# Output conductance of a self-heated transistor and the thermal parameters behind it

## Model and result

A transistor at fixed gate voltage, with no gate current, carries a drain current $I(V,T)$ that follows the drain voltage $V$ and a single channel temperature $T$ without delay. The channel has a constant heat capacity $C$ and is tied to a base at temperature $T_0$ by a constant thermal resistance $R$:

$$C\frac{dT}{dt}=IV-\frac{T-T_0}{R}.\tag{1}$$

At a steady operating point with $I,V>0$ the temperature rise is $\Theta=RIV$. Define there the isothermal conductance $g_0=(\partial I/\partial V)_T$, the rate $b=-(\partial I/\partial T)_V$ and the loop gain $L=bRV$, and take $g_0\ge0$ and $b>0$. All responses below are of first order in the applied steps.

**Response.** A voltage step $v$ at $t=0$, at fixed $T_0$, changes the current by

$$i(t)=v\left[G+(g_0-G)\,e^{-t/\tau}\right],\tag{2}$$

and a step $\theta_0$ of the base temperature, at fixed $V$, changes the steady current by $-B\theta_0$, where

$$G=\frac{g_0-bRI}{1+bRV},\qquad B=\frac{b}{1+L},\qquad \tau=\frac{RC}{1+L}.\tag{3}$$

The static output conductance $G$ is therefore negative if and only if $bRI>g_0$.

**Inversion.** Put $\Delta=g_0-G$, $J_0=I+g_0V$ and $J=I+GV$. If $\Delta$, $J$, $B$ and $\tau$ are positive, one and only one set of positive parameters reproduces the data:

$$R=\frac{\Delta}{BJ_0},\qquad b=\frac{BJ_0}{J},\qquad C=\frac{\tau b}{BR}.\tag{4}$$

## Data and inferred parameters

The following readings are made up for the exercise and stand for a GaN power transistor on sapphire, described by the model above. The operating point is $V$ = 10 V and $T_0$ = 300 K, and the steps are $v$ = 0.2 V and $\theta_0$ = 5 K. These four settings are taken as free of error. The readings carry independent standard uncertainties.

| Reading | Value |
|---|---|
| Steady current $I$ | 412 ± 2 mA |
| Current change just after the voltage step | 0.62 ± 0.04 mA |
| Settled current change after the voltage step | −1.08 ± 0.02 mA |
| Relaxation time $\tau$ | 0.42 ± 0.02 ms |
| Settled current change after the base step | −3.45 ± 0.10 mA |

Division by the step sizes gives $g_0$ = 3.1 ± 0.2 mS, $G$ = -5.4 ± 0.1 mS and $B$ = 0.69 ± 0.02 mA/K. Hence $\Delta$ = 8.5 mS, $J_0$ = 443 mA and $J$ = 358 mA. Equation (4), with the uncertainties derived below, yields:

| Parameter of the model | Inferred value |
|---|---|
| $R$ | 27.8 ± 1.0 K/W |
| $b$ | 0.854 ± 0.025 mA/K |
| $C$ | 18.7 ± 1.1 µJ/K |
| $\Theta$ | 115 ± 4 K |

The loop gain is $L$ = 0.237. The thermal term $bRI$ = 9.8 mS exceeds $g_0$, so the static characteristic falls although the isothermal one rises.

The plot below shows the response (2) to the step $v$ = 0.2 V for the inferred $R$ and for the threshold value $R=g_0/(bI)$ = 8.8 K/W, with $I$, $V$, $g_0$, $b$ and $C$ held fixed. With the inferred $R$ the current change starts at the isothermal value of 0.62 mA, passes through zero after 0.19 ms as the channel warms, and settles at −1.08 mA. At the threshold the heating just cancels the initial rise, and the current returns to its value before the step.

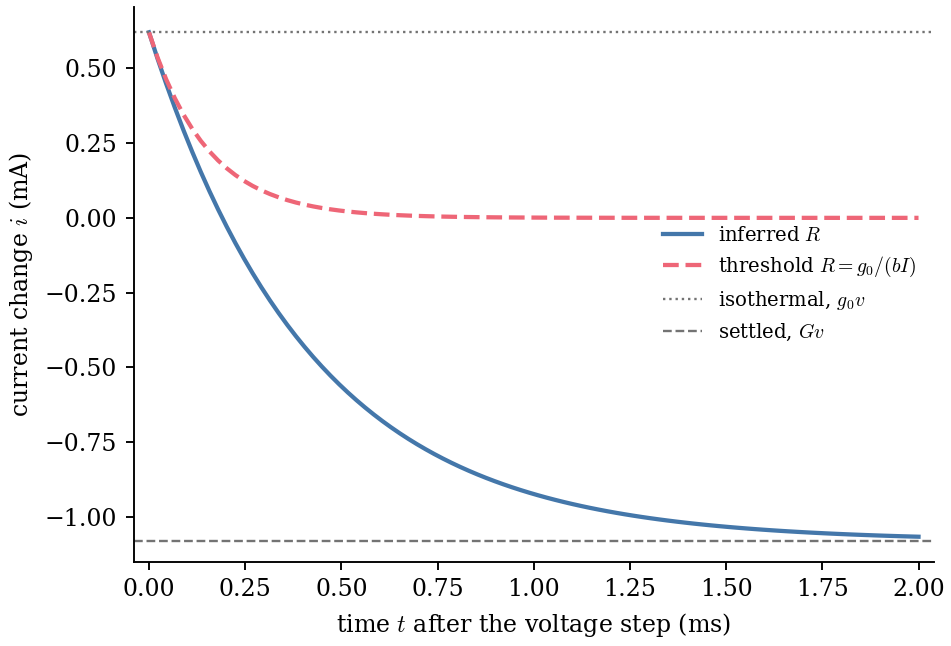

## Proof

Let $i$ and $\theta$ be the changes of current and channel temperature. To first order $i=g_0v-b\theta$, and the power changes by $Iv+Vi=J_0v-bV\theta$. Equation (1) becomes

$$RC\frac{d\theta}{dt}=RJ_0v+\theta_0-(1+L)\,\theta.$$

The temperature is continuous at the step, so $\theta(0)=0$ and

$$\theta(t)=\frac{RJ_0v+\theta_0}{1+L}\left(1-e^{-t/\tau}\right),\qquad \tau=\frac{RC}{1+L}.$$

Since $\tau>0$, the operating point is stable at fixed voltage for either sign of $G$. With $v=0$ the current settles at $i=-b\theta_0/(1+L)$, which gives $B$. With $\theta_0=0$ it follows (2), with

$$G=g_0-\frac{bRJ_0}{1+L}=\frac{g_0-bRI}{1+L},\tag{5}$$

because the terms $g_0bRV$ cancel. This proves (2) and (3).

The first form in (5) reads $\Delta=BRJ_0$, which gives $R$. The second gives $J=I+GV=J_0/(1+L)$, so $1+L=J_0/J$. Then $b=B(1+L)$ and $C=\tau(1+L)/R$ complete (4). Conversely, $J_0=J+V\Delta$ is positive under the stated conditions, so the values (4) are positive, and inserted in (3) they return $G$, $B$ and $\tau$.

The voltage response contains $b$, $R$ and $C$ through the products $bR=\Delta/J$ and $RC$ alone. The base step is thus needed to separate them.

## Propagation of errors

Logarithmic differentiation of (4) at fixed $V$ gives, to first order in the errors,

$$\frac{\delta R}{R}=\frac{J}{J_0\Delta}\,\delta g_0-\frac{\delta G}{\Delta}-\frac{\delta B}{B}-\frac{\delta I}{J_0},$$

$$\frac{\delta b}{b}=\frac{V}{J_0}\,\delta g_0-\frac{V}{J}\,\delta G+\frac{\delta B}{B}-\frac{V\Delta}{J_0J}\,\delta I,$$

$$\frac{\delta C}{C}=\frac{\delta\tau}{\tau}+\frac{\delta b}{b}-\frac{\delta B}{B}-\frac{\delta R}{R}.$$

Likewise $\delta\Theta/\Theta=\delta R/R+\delta I/I$. The table lists the signed shift, in percent, when one datum rises by its standard uncertainty. Each datum comes from a separate reading, so the entries of a column add in quadrature.

| Datum | $R$ | $b$ | $C$ | $\Theta$ |
|---|---|---|---|---|
| $g_0$ | 1.90 | 0.45 | -1.45 | 1.90 |
| $G$ | -1.18 | -0.28 | 0.90 | -1.18 |
| $B$ | -2.90 | 2.90 | 2.90 | -2.90 |
| $I$ | -0.45 | -0.11 | 0.34 | 0.03 |
| $\tau$ | 0 | 0 | 4.76 | 0 |
| Total | 3.69 | 2.95 | 5.84 | 3.66 |

The error of $B$ is the largest contribution for $R$, $b$ and $\Theta$, and that of $\tau$ is the largest for $C$.

The correlation coefficient of $R$ and $b$ is the sum of the row-by-row products of their entries, divided by the product of their totals. It equals -0.66, negative because an error in $B$ moves the two in opposite directions. That error cancels in the product $bR$, whose uncertainty is 2.8 %.

The measured coefficient $B$ already includes the thermal feedback. Using it in place of $b$ in $bR=\Delta/J$ would give the resistance $\Delta/(BJ)=(1+L)R$. For these data that is too high by 24 %, more than six times the standard uncertainty of $R$.